Dear colleague,

The thermally stimulated depolarisation peak of Bucci and Fieschi follows in closed form from a defect with just two sites. Take a model gate oxide film containing $N$ independent defects per volume. Each defect is a fixed dopant ion of charge $-e$ and one mobile vacancy of charge $+e$. The vacancy sits at distance $d/2$ above or below the dopant, along the film normal, so the dipole moment along the normal is $+p$ or $-p$, with $p=ed/2$.

\section*{The two-site model}

Let $n_+$ and $n_-$ be the occupation probabilities of the two sites, with $n_++n_-=1$. Without a field the sites have equal energy, and the vacancy hops either way at the rate $w=\nu\,e^{-E/kT}$, where $\nu$ and $E$ do not depend on temperature. Then
\begin{equation}
\frac{d}{dt}\begin{pmatrix} n_+\\ n_-\end{pmatrix}
= w\begin{pmatrix}-1&1\\1&-1\end{pmatrix}
\begin{pmatrix} n_+\\ n_-\end{pmatrix}.
\end{equation}
Subtracting the two rows gives $d(n_+-n_-)/dt=-2w\,(n_+-n_-)$. The polarisation $P=Np\,(n_+-n_-)$ therefore obeys
\begin{equation}
\frac{dP}{dt}=-\frac{P}{\tau},\qquad
\tau(T)=\tau_0\,e^{E/kT},\qquad \tau_0=\frac{1}{2\nu}.
\label{eq:rate}
\end{equation}
The factor 2 arises because the net flow $w\,(n_+-n_-)$ lowers $n_+$ and raises $n_-$ at the same rate, and so counts twice in the difference.

The film is first poled, with a field $F$ acting on the defects along the normal. I assume that the occupations follow the Boltzmann distribution during cooling down to a freezing temperature $T_f$ and stay fixed below it. The site energies under bias are $\mp pF$, so the frozen polarisation is
\begin{equation}
P_0=Np\,\tanh\frac{pF}{kT_f}.
\end{equation}
At $T_0<T_f$ the field is removed and the electrodes are short-circuited. The defects are uniformly distributed, so the macroscopic field in the film is zero, and I take the field acting on each defect to be zero as well. Counting the discharge current density as positive, $J=-dP/dt=P/\tau$.

\section*{The current during heating}

Heat the film linearly, $T=T_0+bt$ with $b>0$. Replacing $dt$ by $dT/b$ in (\ref{eq:rate}) and integrating gives
\begin{equation}
J(T)=\frac{P_0}{\tau_0}\,e^{-E/kT}
\exp\!\left[-\frac{I(T)-I(T_0)}{b\tau_0}\right],\qquad
I(T)=\int_0^{T}e^{-E/kT'}dT'.
\label{eq:J}
\end{equation}
Integration by parts puts $I$ in closed form:
\begin{equation}
I(T)=T\,e^{-E/kT}-\frac{E}{k}\,E_1\!\left(\frac{E}{kT}\right),\qquad
E_1(x)=\int_x^\infty\frac{e^{-y}}{y}\,dy .
\end{equation}

Differentiating the logarithm of (\ref{eq:J}) gives
\begin{equation}
\frac{d\ln J}{dT}=\frac{E}{kT^2}\,\bigl[1-r(T)\bigr],\qquad
r(T)=\frac{kT^2}{bE\,\tau(T)} .
\label{eq:slope}
\end{equation}
Both $T^2$ and $1/\tau$ grow with temperature, so $r$ rises steadily from zero at $T\to0$ and without bound. If $r(T_0)<1$, the current has a single maximum, at $r(T_m)=1$:
\begin{equation}
\tau(T_m)=\frac{kT_m^2}{bE}.
\label{eq:max}
\end{equation}
With $x=E/kT_m$ this reads $x^2e^x=E/(kb\tau_0)$. Taking the square root and halving both sides gives $(x/2)\,e^{x/2}$ on the left, so
\begin{equation}
T_m=\frac{E}{2k\,W(z)},\qquad
z=\frac12\sqrt{\frac{E}{kb\tau_0}},
\end{equation}
where $W$ is the principal Lambert function, defined by $We^{W}=z$.

\section*{Numbers for the model film}

I assume $E=$ 0.4 eV, $\nu=$ 3 × 10¹² s$^{-1}$, $N=$ 10¹⁹ cm$^{-3}$, $d=$ 0.25 nm, $F=$ 0.05 V/nm and $T_f=$ 130 K. The ramp starts at $T_0=$ 80 K and runs at $b=$ 0.1 K/s. These values give $\tau_0=$ 1.67 × 10⁻¹³ s and $P_0=$ 10.1 nC/cm$^2$. The peak lies at $T_m=$ 140.0 K, where $\tau=$ 42.2 s.

Here is the curve at three temperatures on the rise and at the peak. The last column is the apparent energy $E_{\rm app}=-k\,d\ln J/d(1/T)$.

\begin{center}
\begin{tabular}{cccccc}
$T$ (K) & $\tau$ (s) & $P/P_0$ & $J$ (nA/m$^2$) & $r$ & $E_{\rm app}$ (eV)\\
\hline
110 & 3.53 × 10⁵ & 0.9999 & 0.287 & 7.38 × 10⁻⁵ & 0.4000\\
120 & 1.05 × 10⁴ & 0.9972 & 9.63 & 0.00296 & 0.3988\\
130 & 536 & 0.9376 & 178 & 0.0680 & 0.3728\\
140.0 & 42.2 & 0.3888 & 935 & 1 & 0\\
\end{tabular}
\end{center}

\section*{Comparison with the general statement}

The general statement needs a polarisation that decays with a single relaxation time $\tau_0e^{E/kT}$, at zero field and under linear heating. The two-site defect meets these premises through (\ref{eq:rate}). It also gives the two constants a microscopic meaning: $\tau_0=1/(2\nu)$, and $P_0$ is the frozen Boltzmann difference. You can compare three consequences with a recorded curve.

\textbf{The maximum.} Equation (\ref{eq:max}) contains neither $P_0$ nor $N$, so the peak temperature does not depend on how strongly you poled the film. Once $E$ is known, the peak gives the hopping prefactor:
\begin{equation}
\nu=\frac{bE}{2kT_m^2}\,e^{E/kT_m}.
\end{equation}
If you set $\tau_0=1/\nu$ by mistake, the same parameters put the peak at 142.8 K instead of 140.0 K.

\textbf{The initial rise.} From (\ref{eq:slope}),
\begin{equation}
\frac{d\ln J}{d(1/T)}=-\frac{E}{k}\,\bigl[1-r(T)\bigr].
\end{equation}
The slope $-E/k$ is thus the limit $r\to0$. At finite $r$ the plot yields $E(1-r)$, which is too low by the fraction $r$. In the model film this error is below one per cent at 120 K and has grown to 6.8 per cent at 130 K. A straight line fitted too close to the peak therefore underestimates the barrier.

The current follows the straight line of slope $-E/k$ at low temperature and bends below it towards the peak, where it has dropped to 39 per cent of the line's value. The figure shows $J$ on a logarithmic scale against $1/T$ for the model film, with $E=$ 0.4 eV, $\nu=$ 3 × 10¹² s$^{-1}$ and a ramp of $b=$ 0.1 K/s from $T_0=$ 80 K. The straight line is $P_0/\tau(T)$, the current that would flow if the polarisation stayed at $P_0$.

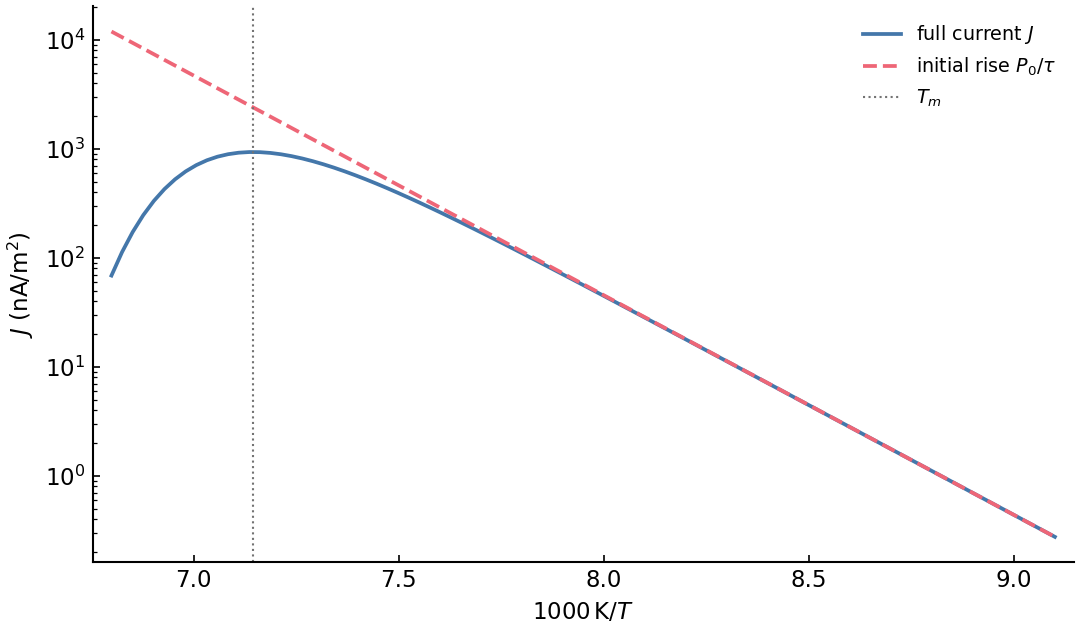

\textbf{The remaining charge.} Since $I(T)$ grows without bound, $P$ tends to zero if the ramp is continued indefinitely. The charge per area still to be released at $T$ is then $P(T)$, and $J=P/\tau$ gives
\begin{equation}
\tau(T)=\frac{1}{b\,J(T)}\int_T^{\infty}J(T')\,dT'.
\end{equation}
If the record stops at $T_e$, its area is $P(T)-P(T_e)$. For $T_e=$ 155 K the model leaves the fraction $P(T_e)/P_0=$ 3.2 × 10⁻¹³. Integrating the model current numerically up to $T_e$ and dividing by $J(T)$ gives $\tau=$ 1.05 × 10⁴ s at 120 K and 536 s at 130 K, in agreement with the table. From these two times,
\begin{equation}
E=k\,\frac{\ln\bigl[\tau(T_2)/\tau(T_3)\bigr]}{1/T_2-1/T_3},
\end{equation}
with $T_2=$ 120 K and $T_3=$ 130 K, returns 0.4000 eV. The factor $1-r$ does not enter here, so under the model's premises you can use points close to the peak and beyond it, as long as $P(T_e)$ remains small compared with $P(T)$.